# Band-tail ceiling on cryogenic subthreshold weight sensitivity

An analogue flash cell stores a weight as its read current $I$ at fixed gate voltage $V_G$ and drain voltage $V_D>0$. In subthreshold, a change in threshold voltage changes this current exponentially. An exponential tail of mobile states limits the exponent: for tail energy $W$ and body factor $n$, a threshold shift of magnitude $D$ changes the weight by at most the factor $\exp[qD/(nW)]$, whatever the temperature.

## Premises and conventions

The cell has an n-type channel. Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $T>0$ is the absolute temperature. Energies $E$ are measured from the conduction-band edge in the channel.

1. **States.** The mobile states per area and energy are
$$
g(E)=\begin{cases} g_0\,e^{E/W}, & E<0,\\ g_0, & E\ge 0,\end{cases}
$$
with $W>0$. The lower line describes one two-dimensional subband. The tail is continued to $E=-\infty$.

2. **Occupation.** The states follow Fermi–Dirac statistics. With $\zeta$ the local quasi-Fermi energy measured from the band edge,
$$
f=\frac{1}{1+e^{(E-\zeta)/kT}},\qquad N(\zeta)=\int_{-\infty}^{\infty} g(E)\,f\,dE .
$$

3. **Transport.** All these electrons have the same constant mobility $\mu_e$. The current follows the gradient of the quasi-Fermi energy, and it is the same at every position along the channel.

4. **Electrostatics.** The band edge is uniform along a channel of length $L$ and width $Z$. A gate-voltage change $dV_G$ lowers it by $q\,dV_G/n$, with $n$ independent of bias and temperature. Stored charge shifts the threshold voltage $V_T$ rigidly, so the band edge depends on $V_G-V_T$.

At the source end $\zeta=\zeta_s$, and at the drain end $\zeta=\zeta_s-qV_D$. By premise 4, at fixed $V_D$,
$$
d\zeta_s=\frac{q}{n}\,d(V_G-V_T).
$$
Lowering the threshold by $D$ at fixed gate voltage therefore raises $\zeta_s$ by $qD/n$.

## Step 1: from carrier density to weight

The magnitude of the current is $I=Z\mu_e N\,|d\zeta/dx|$, because the band edge does not vary with $x$. Integration over the channel length gives
$$
I(\zeta_s)=K\int_{\zeta_s-qV_D}^{\zeta_s}N(\zeta)\,d\zeta,\qquad K=\frac{Z\mu_e}{L}.
$$

Define the logarithmic sensitivity $\lambda=d\ln I/d\zeta_s$. Differentiating both limits of the integral gives
$$
\lambda=\frac{N(\zeta_s)-N(\zeta_s-qV_D)}{\displaystyle\int_{\zeta_s-qV_D}^{\zeta_s}N(\zeta)\,d\zeta}.
$$

The subthreshold swing is the gate voltage per decade of current:
$$
S=\frac{dV_G}{d\log_{10}I}=\frac{n\ln 10}{q\,\lambda}.
$$
An upper bound on $\lambda$ is thus a lower bound on $S$.

## Step 2: two bounds on the density slope

**Bound from the tail.** Since $f$ depends on $E-\zeta$, we have $\partial f/\partial\zeta=-\partial f/\partial E$. Integration by parts gives
$$
\frac{dN}{d\zeta}=-\int_{-\infty}^{\infty}g\,\frac{\partial f}{\partial E}\,dE=\int_{-\infty}^{\infty}\frac{dg}{dE}\,f\,dE .
$$
The boundary terms vanish because $g\to0$ at the lower end and $f\to0$ at the upper end. There is no contribution from a jump, since $g$ is continuous at $E=0$.

Below the edge $dg/dE=g/W$; above it $dg/dE=0$. Hence
$$
\frac{dN}{d\zeta}=\frac{1}{W}\int_{-\infty}^{0}g f\,dE=\frac{N_{\rm tail}}{W}\le\frac{N}{W},
$$
where $N_{\rm tail}$ is the density of electrons below the edge.

**Bound from temperature.** Direct differentiation of the occupation gives
$$
\frac{\partial f}{\partial\zeta}=\frac{f(1-f)}{kT}\le\frac{f}{kT}.
$$
Multiplying by $g$ and integrating yields $dN/d\zeta\le N/(kT)$.

Both bounds hold together, so
$$
\frac{dN}{d\zeta}\le\frac{N}{\Theta},\qquad \Theta=\max(W,kT).
$$

## Step 3: the ceiling on the weight change

The numerator of $\lambda$ is the integral of $dN/d\zeta$ from the drain value to the source value. Inserting the density bound gives
$$
N(\zeta_s)-N(\zeta_s-qV_D)=\int_{\zeta_s-qV_D}^{\zeta_s}\frac{dN}{d\zeta}\,d\zeta
\le\frac{1}{\Theta}\int_{\zeta_s-qV_D}^{\zeta_s}N\,d\zeta .
$$
Therefore $\lambda\le1/\Theta$ and
$$
S\ge\frac{n\Theta\ln10}{q}.
$$

Let $I_1$ be the weight before the threshold is lowered by $D$, and $I_2$ the weight afterwards. Integrating $\lambda$ over the change $qD/n$ in $\zeta_s$ gives
$$
\ln\frac{I_2}{I_1}\le\frac{qD}{n\Theta}\le\frac{qD}{nW},
$$
or
$$
\boxed{\frac{I_2}{I_1}\le\exp\!\left(\frac{qD}{nW}\right)} .
$$
Raising the threshold by $D$ reverses the two states, so the weight falls by at most the same factor.

## Step 4: how the swing reaches its limits

The bound becomes the limiting sensitivity when the source quasi-Fermi energy lies deep below the band edge. To show this, set
$$
a=\frac{kT}{W},\qquad \eta=\frac{\zeta}{kT}.
$$
Substituting $E=-kT\,y$ in the tail and integrating the band part directly gives
$$
\frac{N}{g_0kT}=\ln(1+e^\eta)+\int_0^\infty\frac{e^{-ay}}{1+e^{-y-\eta}}\,dy .
$$
Now let $\eta\to-\infty$ at fixed temperature.

**Thermal side, $kT>W$.** Here $a>1$. Multiplying numerator and denominator of the integrand by $e^{y+\eta}$ gives
$$
\int_0^\infty\frac{e^{-ay}}{1+e^{-y-\eta}}\,dy
=e^\eta\int_0^\infty\frac{e^{-(a-1)y}}{1+e^{y+\eta}}\,dy .
$$
The last integrand is bounded by the integrable function $e^{-(a-1)y}$. By dominated convergence, the last integral tends to $1/(a-1)$. The band term tends to $e^\eta$, so
$$
\frac{N}{g_0kT}\sim e^\eta\left(1+\frac1{a-1}\right)=\frac{a}{a-1}\,e^{\zeta/kT}.
$$

**Tail side, $kT<W$.** Here $0<a<1$. With $u=y+\eta$, the tail integral becomes
$$
e^{a\eta}\int_\eta^\infty\frac{e^{(1-a)u}}{1+e^u}\,du
\sim e^{a\eta}\int_{-\infty}^{\infty}\frac{e^{(1-a)u}}{1+e^u}\,du
=\frac{\pi}{\sin(\pi a)}\,e^{a\eta}.
$$
The full integral converges at both ends because $0<a<1$. The substitution $t=e^u$ turns it into the beta-function integral $\int_0^\infty t^{-a}/(1+t)\,dt$, whose value is $\pi/\sin(\pi a)$.

The band term is at most $e^\eta=e^{a\eta}e^{(1-a)\eta}$, so its ratio to the tail term tends to zero. Since $a\eta=\zeta/W$,
$$
N\sim g_0W\,\frac{\pi a}{\sin(\pi a)}\,e^{\zeta/W}.
$$
Temperature remains in the prefactor, but it has left the exponent. As $T\to0$, $\pi a/\sin(\pi a)\to1$ and the prefactor becomes $g_0W$.

**From density to swing.** In both cases $N\sim C e^{\zeta/\Theta}$, with $C$ independent of $\zeta$. At fixed $V_D$, the whole interval from $\zeta_s-qV_D$ to $\zeta_s$ moves to $-\infty$, so this form may be used throughout the expression for $\lambda$:
$$
\lambda\to\frac{1-e^{-qV_D/\Theta}}{\Theta\left(1-e^{-qV_D/\Theta}\right)}=\frac1\Theta .
$$

**Crossover, $kT=W$.** The tail integral equals $e^\eta\ln(1+e^{-\eta})$, and thus $N/(g_0kT)\sim(1-\eta)e^\eta$. Across an interval of fixed width, the ratio of the factors $1-\eta$ tends to one. The sensitivity again tends to $1/\Theta$.

The deep-subthreshold swing is therefore
$$
S\to\begin{cases}
nkT\ln10/q, & kT\ge W,\\
nW\ln10/q, & kT\le W.
\end{cases}
$$
Cooling reduces this limiting swing until $T=W/k$. Further cooling leaves it unchanged.

## Numerical illustration: the cell at 77 K

Take a model cell with an assumed tail energy $W=$ 10 meV and an assumed body factor $n=$ 1.5. Its read drain voltage is $V_D=$ 50 mV. Before the update, the source quasi-Fermi energy is assumed to lie 150 meV below the band edge. The threshold is then lowered by $D=$ 100 mV.

**Which side of the crossover?** The thermal energy is $kT=$ 6.64 meV, which is below $W$. The crossover temperature is $W/k=$ 116 K, so the cell is on the tail side.

**What swing is available?** The two candidate limits are:

| Expression | Value (mV per decade) |
|---|---:|
| Thermal, $nkT\ln10/q$ | 22.9 |
| Band tail, $nW\ln10/q$ | 34.5 |

The larger value is the lower bound on the swing.

**What weight change is available?** The ceiling is
$$
\exp\!\left(\frac{qD}{nW}\right)=786.
$$
Using the thermal exponent alone would give $\exp[qD/(nkT)]=$ 2.31 × 10⁴, which exceeds what this cell can deliver.

The model's actual ratio follows from the current integral. Let $v=qV_D/(kT)$ and let $\eta$ now denote $\zeta_s/(kT)$. Inserting the density and exchanging the order of the positive integrals gives
$$
\frac{I}{Kg_0(kT)^2}
=\int_{\eta-v}^{\eta}\ln(1+e^x)\,dx
+e^{a\eta}\int_\eta^\infty e^{-au}
\ln\frac{1+e^u}{1+e^{u-v}}\,du .
$$
Evaluating this before and after the update gives $I_2/I_1=$ 782. This is 0.52 percent below the ceiling. The average swing over the update, $D/\log_{10}(I_2/I_1)$, is 34.6 mV per decade.

On cooling, the model cell's average swing leaves the thermal line and levels off at the band-tail limit, staying above the larger of the two limits, with the widest gap near $T=W/k$. The swing is plotted against temperature for $W=$ 10 meV, $n=$ 1.5, $V_D=$ 50 mV and $D=$ 100 mV, with the source quasi-Fermi energy initially 150 meV below the band edge. The model curve uses the current integral expanded for $\eta<0$, with the tail term $e^{a\eta}$ and the terms in $e^\eta$ and $e^{2\eta}$ retained.

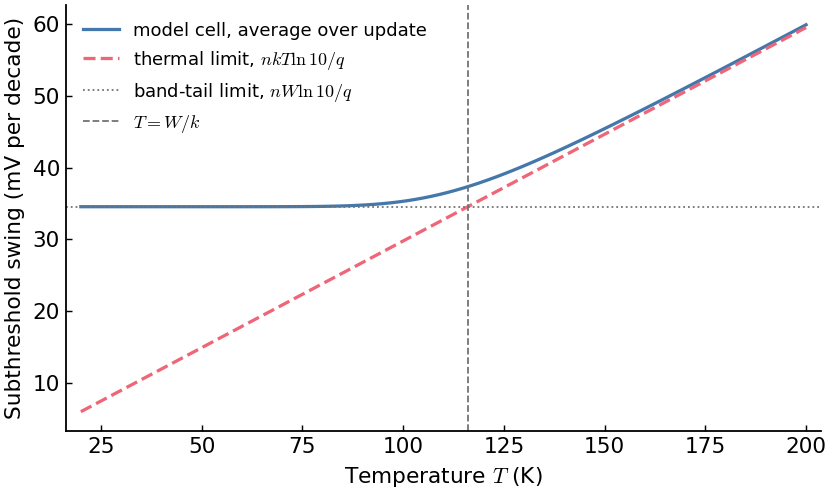

**What threshold window does a weight range require?** Solving the ceiling for the shift gives
$$
D\ge\frac{nW}{q}\ln\frac{I_2}{I_1}.
$$
For a weight ratio of 1000, this model cell needs a threshold window of at least 104 mV. Cooling it further does not lower that bound, because $W$ and $n$ are fixed in the model.